# The node of the two-fermion density matrix, free and in an isotropic harmonic trap

**Problem.** Two noninteracting identical fermions occupy the same spin state. Derive their thermal density matrix in free space and in an isotropic harmonic trap. Find its node and show that it does not depend on temperature. Write the density matrix as a sum over paths restricted by the node, check the result against the spectrum, and evaluate it for a model quantum dot.

## 1. Premises and conventions

1. The particles have mass $m$ and move nonrelativistically in unbounded $d$-dimensional space. We write $\lambda=\hbar^2/2m$ and $\beta=1/k_BT$, with $0<\beta<\infty$.
2. The spin function of the pair is symmetric, so the spatial wave function is antisymmetric.
3. A configuration is the $2d$-dimensional vector $X=(\mathbf r_1,\mathbf r_2)$. The exchange operator acts as $PX=(\mathbf r_2,\mathbf r_1)$.
4. The Hamiltonian is a sum of two identical one-body terms,
$$H=\sum_{i=1}^{2}\left(-\lambda\nabla_i^2+\tfrac12 m\omega^2\mathbf r_i^2\right)=-\lambda\nabla_X^2+\tfrac12 m\omega^2X^2 ,$$
and $\omega=0$ gives free particles.
5. Density matrices are not normalised: their trace is the partition function. The *node* is the set of $X$ at which the fermion density matrix vanishes, for a fixed reference configuration $X'$ and fixed $\beta$.

The density matrix of distinguishable particles, $\rho_D(X,X';\beta)=\langle X|e^{-\beta H}|X'\rangle$, obeys the Bloch equation

$$\frac{\partial\rho_D}{\partial\beta}=-H\rho_D,\qquad \rho_D\to\delta(X-X')\quad\text{as }\beta\to0, \tag{1}$$

in which $H$ acts on $X$.

## 2. Antisymmetrisation and relative coordinates

The two one-body terms of $H$ commute, so $\rho_D$ is a product of one-body kernels, $\rho_D=\rho_1(\mathbf r_1,\mathbf r_1')\,\rho_1(\mathbf r_2,\mathbf r_2')$. The projector on antisymmetric functions is $(1-P)/2$, and it commutes with $H$. The fermion density matrix is the kernel of $e^{-\beta H}(1-P)/2$:

$$\rho_F=\tfrac12\left[\rho_D(X,X')-\rho_D(X,PX')\right]=\tfrac12\det\begin{pmatrix}\rho_1(\mathbf r_1,\mathbf r_1')&\rho_1(\mathbf r_1,\mathbf r_2')\\ \rho_1(\mathbf r_2,\mathbf r_1')&\rho_1(\mathbf r_2,\mathbf r_2')\end{pmatrix}. \tag{2}$$

Introduce the centre-of-mass and relative coordinates

$$\mathbf R=\tfrac12(\mathbf r_1+\mathbf r_2),\qquad \mathbf r=\mathbf r_1-\mathbf r_2 ,$$

and likewise $\mathbf R'$ and $\mathbf r'$. The Jacobian has modulus 1. Inserting $\mathbf r_{1,2}=\mathbf R\pm\mathbf r/2$, the mixed terms cancel between the two particles, which leaves

$$\mathbf r_1\cdot\mathbf r_1'+\mathbf r_2\cdot\mathbf r_2'=2\,\mathbf R\cdot\mathbf R'+\tfrac12\,\mathbf r\cdot\mathbf r',\qquad \mathbf r_1^2+\mathbf r_2^2=2R^2+\tfrac12r^2 . \tag{3}$$

The exchange $X'\to PX'$ keeps $\mathbf R'$ and reverses $\mathbf r'$. The second term of (2) therefore follows from the first by the replacement $\mathbf r'\to-\mathbf r'$.

## 3. Free particles

For $\omega=0$ the one-body eigenfunctions are plane waves of energy $\lambda k^2$. Summing over them is a Gaussian integral in each Cartesian direction:

$$\rho_1(\mathbf x,\mathbf x')=\int\frac{d^dk}{(2\pi)^d}\,e^{i\mathbf k\cdot(\mathbf x-\mathbf x')-\beta\lambda k^2}=(4\pi\lambda\beta)^{-d/2}\exp\left[-\frac{(\mathbf x-\mathbf x')^2}{4\lambda\beta}\right]. \tag{4}$$

By (3), the squared displacements of the two particles add up to $2(\mathbf R-\mathbf R')^2+\tfrac12(\mathbf r-\mathbf r')^2$. Hence

$$\rho_D=(4\pi\lambda\beta)^{-d}\exp\left[-\frac{(\mathbf R-\mathbf R')^2}{2\lambda\beta}\right]\exp\left[-\frac{(\mathbf r-\mathbf r')^2}{8\lambda\beta}\right].$$

Expand $(\mathbf r\mp\mathbf r')^2=r^2+r'^2\mp2\,\mathbf r\cdot\mathbf r'$. The direct and exchanged terms of (2) then share every factor except $\exp(\pm\mathbf r\cdot\mathbf r'/4\lambda\beta)$. Half the difference of these two exponentials is a hyperbolic sine:

$$\boxed{\rho_F^{\,\mathrm{free}}=(4\pi\lambda\beta)^{-d}\exp\left[-\frac{(\mathbf R-\mathbf R')^2}{2\lambda\beta}-\frac{r^2+r'^2}{8\lambda\beta}\right]\sinh\frac{\mathbf r\cdot\mathbf r'}{4\lambda\beta}} \tag{5}$$

## 4. The Mehler kernel

For $\omega>0$ define the oscillator length and the reduced inverse temperature,

$$\ell=\sqrt{\hbar/m\omega},\qquad u=\beta\hbar\omega,\qquad\text{so that}\quad \ell^2u=2\lambda\beta .$$

The one-body Hamiltonian is a sum over Cartesian directions, so its kernel is a product of one-dimensional kernels $K$. With $\xi=x/\ell$, the Bloch equation for one direction reads

$$\frac{\partial K}{\partial u}=\frac12\frac{\partial^2K}{\partial\xi^2}-\frac12\xi^2K .$$

Try a Gaussian that is symmetric in its two arguments,

$$K=C(u)\exp\left[-\tfrac12a(u)\,(\xi^2+\xi'^2)+b(u)\,\xi\xi'\right].$$

Substitute it and divide by $K$. With a dot for $d/du$,

$$\frac{\dot C}{C}-\tfrac12\dot a\,(\xi^2+\xi'^2)+\dot b\,\xi\xi'=\tfrac12(b\xi'-a\xi)^2-\tfrac12a-\tfrac12\xi^2 .$$

The coefficients of $\xi^2$, $\xi'^2$, $\xi\xi'$ and 1 must agree separately:

$$\dot a=1-a^2,\qquad \dot a=-b^2,\qquad \dot b=-ab,\qquad \dot C=-\tfrac12aC . \tag{6}$$

Differentiation shows that all four equations are satisfied by

$$a=\coth u,\qquad b=\frac1{\sinh u},\qquad C=(2\pi\ell^2\sinh u)^{-1/2}.$$

To verify the initial condition, write the exponent as $-\tfrac12b(\xi-\xi')^2-\tfrac12(a-b)(\xi^2+\xi'^2)$. As $u\to0$, the coefficient $a-b=\tanh(u/2)$ tends to zero. What remains is a normalised Gaussian in $x-x'$ whose variance $\ell^2\sinh u$ tends to zero, so $K\to\delta(x-x')$.

In an isotropic trap all $d$ directions have the same $\ell$ and $u$. Their product is the Mehler kernel

$$\rho_1(\mathbf x,\mathbf x')=(2\pi\ell^2\sinh u)^{-d/2}\exp\left[-\frac{(\mathbf x^2+\mathbf x'^2)\cosh u-2\,\mathbf x\cdot\mathbf x'}{2\ell^2\sinh u}\right]. \tag{7}$$

## 5. Two fermions in the trap

Multiply two kernels (7) and apply both identities (3). The result is $\rho_D=A\,e^{q}$, where

$$A=(2\pi\ell^2\sinh u)^{-d}\exp\left[-\frac{(R^2+R'^2)\cosh u-2\,\mathbf R\cdot\mathbf R'}{\ell^2\sinh u}-\frac{(r^2+r'^2)\cosh u}{4\ell^2\sinh u}\right] \tag{8}$$

and $q=\mathbf r\cdot\mathbf r'/(2\ell^2\sinh u)$. Under $\mathbf r'\to-\mathbf r'$ the factor $A$ is unchanged and $q$ changes sign. Equation (2) gives

$$\boxed{\rho_F=A\sinh q,\qquad q=\frac{\mathbf r\cdot\mathbf r'}{2\ell^2\sinh u}} \tag{9}$$

As $\omega\to0$ at fixed $\beta$, we have $\cosh u\to1$ and $\ell^2\sinh u\to2\lambda\beta$. Equations (8) and (9) then reduce term by term to (5).

## 6. The node

In (5) and (9) the factor in front of the hyperbolic sine is positive at every finite configuration. The hyperbolic sine has the sign of its argument, and that argument is $\mathbf r\cdot\mathbf r'$ times a positive function of $\beta$. Thus $\rho_F$ has the sign of $\mathbf r\cdot\mathbf r'$.

If $\mathbf r'=0$, the two columns of the determinant (2) are equal and $\rho_F$ vanishes for every $X$. From here on take $\mathbf r'\neq0$. The node is then

$$\boxed{(\mathbf r_1-\mathbf r_2)\cdot(\mathbf r_1'-\mathbf r_2')=0} \tag{10}$$

This condition contains neither $\beta$ nor $\omega$ nor $m$. The free pair and the isotropically trapped pair have the same node at all temperatures.

**Geometry.** Define the unit vectors $\mathbf n=\mathbf r'/r'$ in real space and $\nu=(\mathbf n,-\mathbf n)/\sqrt2$ in configuration space. Equation (10) states $\nu\cdot X=0$, which is a hyperplane of dimension $2d-1$. The signed distances of $X$ and $X'$ from it are

$$s=\nu\cdot X=\frac{\mathbf n\cdot\mathbf r}{\sqrt2},\qquad s'=\frac{r'}{\sqrt2},\qquad\text{so that}\quad\mathbf r\cdot\mathbf r'=2ss' . \tag{11}$$

There are two nodal cells, the half-spaces $s>0$ and $s<0$. The first contains $X'$, and $P$ maps each onto the other.

The coincidence set $\mathbf r_1=\mathbf r_2$, on which antisymmetry forces a zero, has dimension $d$ and lies in the hyperplane. For $d=1$ it is the whole node. For $d\ge2$ the node has the higher dimension, and its orientation is set by the direction of $\mathbf r'$.

**Role of isotropy.** Let the trap have a frequency $\omega_\mu$ along each Cartesian axis $\mu$. The kernel still factorises, and the steps of Section 5 give

$$q=\sum_\mu\frac{m\omega_\mu\,r_\mu r_\mu'}{2\hbar\sinh(\beta\hbar\omega_\mu)} .$$

For $\omega_\mu>\omega_\kappa$, the ratio of the coefficient of $r_\mu r_\mu'$ to that of $r_\kappa r_\kappa'$ goes from 1 at $\beta\to0$ to 0 at $\beta\to\infty$. If $\mathbf r'$ has nonzero components along both axes, the nodal plane turns as the temperature changes. Equal frequencies remove this dependence.

## 7. Restriction of the paths

Return to the isotropic trap. The reflection in the nodal plane is $MX=X-2s\nu$. It keeps $\mathbf R$ and sends $\mathbf r$ to $\mathbf r-2(\mathbf n\cdot\mathbf r)\,\mathbf n$. At the reference point it reverses $\mathbf r'$, so $MX'=PX'$: the exchanged reference point is the mirror image of the reference point.

Since $M$ is orthogonal, it preserves $\nabla_X^2$ and $X^2$, and hence $H$. The method of images therefore applies. In the cell $s>0$ consider

$$G(X,X')=\rho_D(X,X')-\rho_D(X,MX')=2\rho_F(X,X'). \tag{12}$$

This function has three properties:

- It solves the Bloch equation (1), because each term does.
- It vanishes on the plane $s=0$ at every imaginary time, because the node does not move, and it decays at infinity.
- Inside the cell it tends to $\delta(X-X')$ as $\beta\to0$, because the image source lies in the other cell.

Thus $G$ is the kernel of $e^{-\beta H}$ in the half-space with an absorbing wall on the node. The potential is continuous and nonnegative, so the Feynman–Kac formula applies. It expresses $G$ as the sum, with positive weights, over those paths from $X'$ to $X$ that do not touch the wall. The fixed-node sum with the wall (10) therefore reproduces $2\rho_F$ in the cell.

The sum over all paths is $\rho_D$, so the fraction of the weight that survives the restriction is

$$f=\frac{G}{\rho_D}=1-e^{-2q}=1-\exp\left(-\frac{2ss'}{\ell^2\sinh u}\right),\qquad f^{\,\mathrm{free}}=1-\exp\left(-\frac{ss'}{\lambda\beta}\right). \tag{13}$$

Because $\ell^2\sinh u>\ell^2u=2\lambda\beta$, we have $f<f^{\,\mathrm{free}}$ for the same end points with $s>0$ and the same temperature.

## 8. Checks against the spectrum

**Partition function.** Put $X=X'$ and $t=\tanh(u/2)$. Using $(\cosh u-1)/\sinh u=t$ and $(\cosh u+1)/\sinh u=1/t$, equations (8) and (9) become

$$\rho_F(X,X)=\tfrac12(2\pi\ell^2\sinh u)^{-d}\,e^{-2tR^2/\ell^2}\left[e^{-tr^2/2\ell^2}-e^{-r^2/(2t\ell^2)}\right].$$

The integral over $\mathbf R$ gives $(\pi\ell^2/2t)^{d/2}$. The integral of the bracket over $\mathbf r$ gives $(2\pi\ell^2/t)^{d/2}(1-t^d)$. With $2t\sinh u=4\sinh^2(u/2)$, the trace is

$$Z_F=\frac{1-t^d}{2\,[2\sinh(u/2)]^{2d}} . \tag{14}$$

Independently, the oscillator levels $(j+\tfrac12)\hbar\omega$ of each direction sum to the one-body partition function $Z_1(\beta)=[2\sinh(u/2)]^{-d}$. Two fermions occupy an unordered pair of different orbitals, so $Z_F=\tfrac12[Z_1(\beta)^2-Z_1(2\beta)]$. Since $Z_1(2\beta)/Z_1(\beta)^2=t^d$, this agrees with (14).

On the diagonal $\rho_F=\tfrac12f\rho_D$, and the trace of $\rho_D$ is $Z_1^2$. The surviving fraction averaged over all closed paths, each with the wall of its own starting point, is therefore

$$\langle f\rangle=\frac{2Z_F}{Z_1^2}=1-t^d . \tag{15}$$

**Low temperature.** As $u\to\infty$, we have $\sinh u\sim e^u/2$, $\coth u\to1$ and $\sinh q\sim e^{-u}\,\mathbf r\cdot\mathbf r'/\ell^2$. Hence

$$\rho_F\sim e^{-(d+1)u}\sum_{\mu=1}^{d}\Psi_\mu(X)\Psi_\mu(X'),\qquad \Psi_\mu=(\pi\ell^2)^{-d/2}\,\frac{r_\mu}{\ell}\,e^{-R^2/\ell^2-r^2/4\ell^2}.$$

Each $\Psi_\mu$ is the normalised Slater determinant of the lowest orbital and the orbital with one quantum along axis $\mu$. These are the $d$ degenerate ground states, of energy $(d+1)\hbar\omega$. The reference point selects the combination $\sum_\mu n_\mu\Psi_\mu\propto\mathbf n\cdot\mathbf r$, whose node is again (10).

## 9. Numerical illustration

Take a model semiconductor quantum dot with $d=3$, holding two noninteracting electrons of equal spin. The assumed effective mass is 0.2 times the electron mass, and the assumed level spacing is $\hbar\omega$ = 10 meV. Then $\lambda$ = 190 meV nm² and $\ell$ = 6.17 nm.

Choose the reference configuration

- $\mathbf r_1'$ = (4, 2, 1) nm,
- $\mathbf r_2'$ = (−2, −1, −1) nm.

Its separation is $r'$ = 7 nm, and its distance from the node is $s'$ = 4.95 nm.

Hold the second particle at $\mathbf r_2$ = (1, 2, 1) nm and move the first along the line $\mathbf r_1$ = ($x_1$, −2, 4) nm. By (10), this line meets the node at

$$x_1=x_2-\frac{(y_1-y_2)\,r_y'+(z_1-z_2)\,r_z'}{r_x'},$$

which is 2 nm. The particles are then 5.10 nm apart, so this zero lies off the coincidence set.

For the surviving fractions take the end point $x_1$ = 6 nm, where $\mathbf r\cdot\mathbf r'$ = 24 nm² and $s$ = 2.42 nm. In the table, the third column is the zero of the determinant (2), found numerically from the kernels (7) in the particle coordinates. The last three columns follow from (13) and (15).

| $T$ (K) | $u$ | Zero $x_1$ (nm) | $f$ | $f^{\,\mathrm{free}}$ | $\langle f\rangle$ |
|---|---|---|---|---|---|
| 30 | 3.87 | 2 | 0.0260 | 0.150 | 0.118 |
| 100 | 1.16 | 2 | 0.355 | 0.419 | 0.857 |
| 300 | 0.387 | 2 | 0.796 | 0.804 | 0.993 |

On cooling the model dot from 300 K to 30 K, the fraction of the path weight that survives between these end points falls from 0.796 to 0.0260, and it is below the free value at each temperature. The zero of the density matrix stays at $x_1$ = 2 nm, on the hyperplane (10).

The plot below shows the determinant (2) along the line of the first particle at the three temperatures, with $\mathbf r_2$ and $X'$ fixed as above. Each curve is divided by its value at the end point $x_1$ = 6 nm, so the curves meet there by construction. The positive and negative lobes broaden on cooling, but all three curves change sign at the same point, $x_1$ = 2 nm.

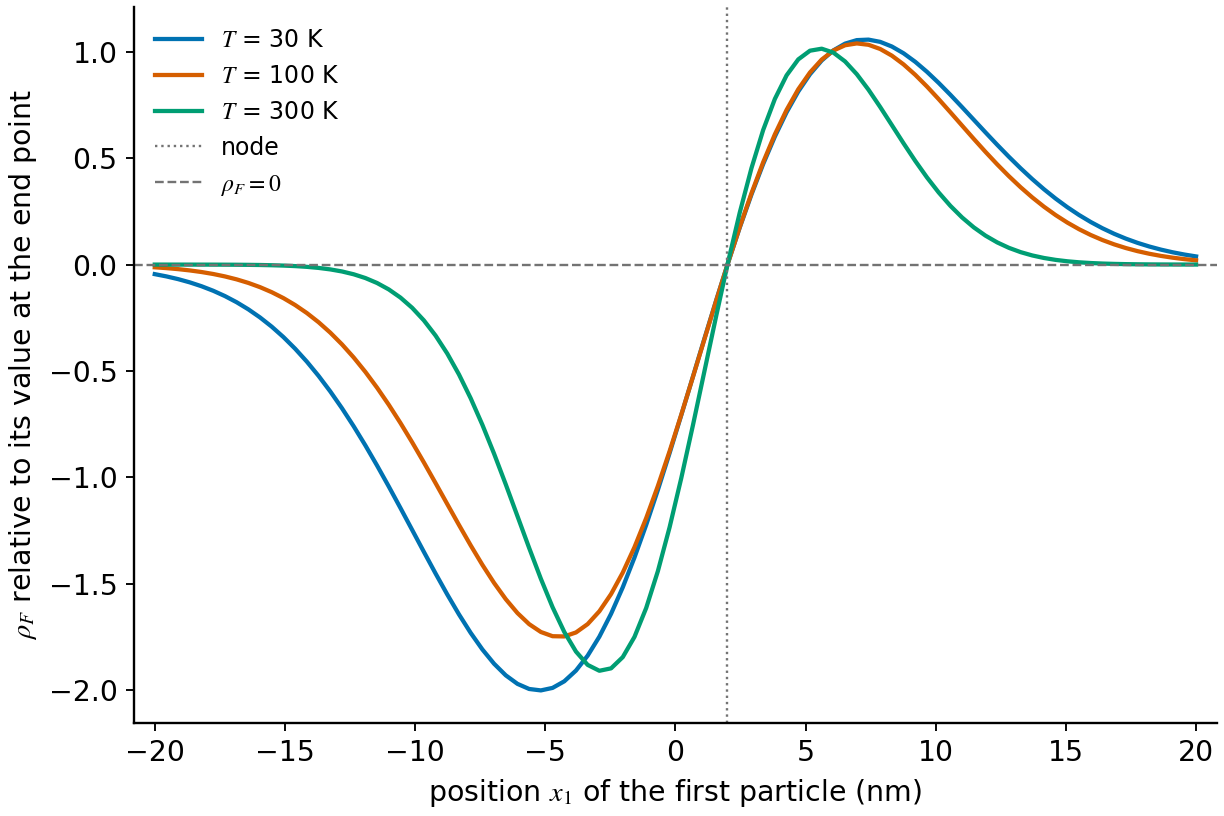

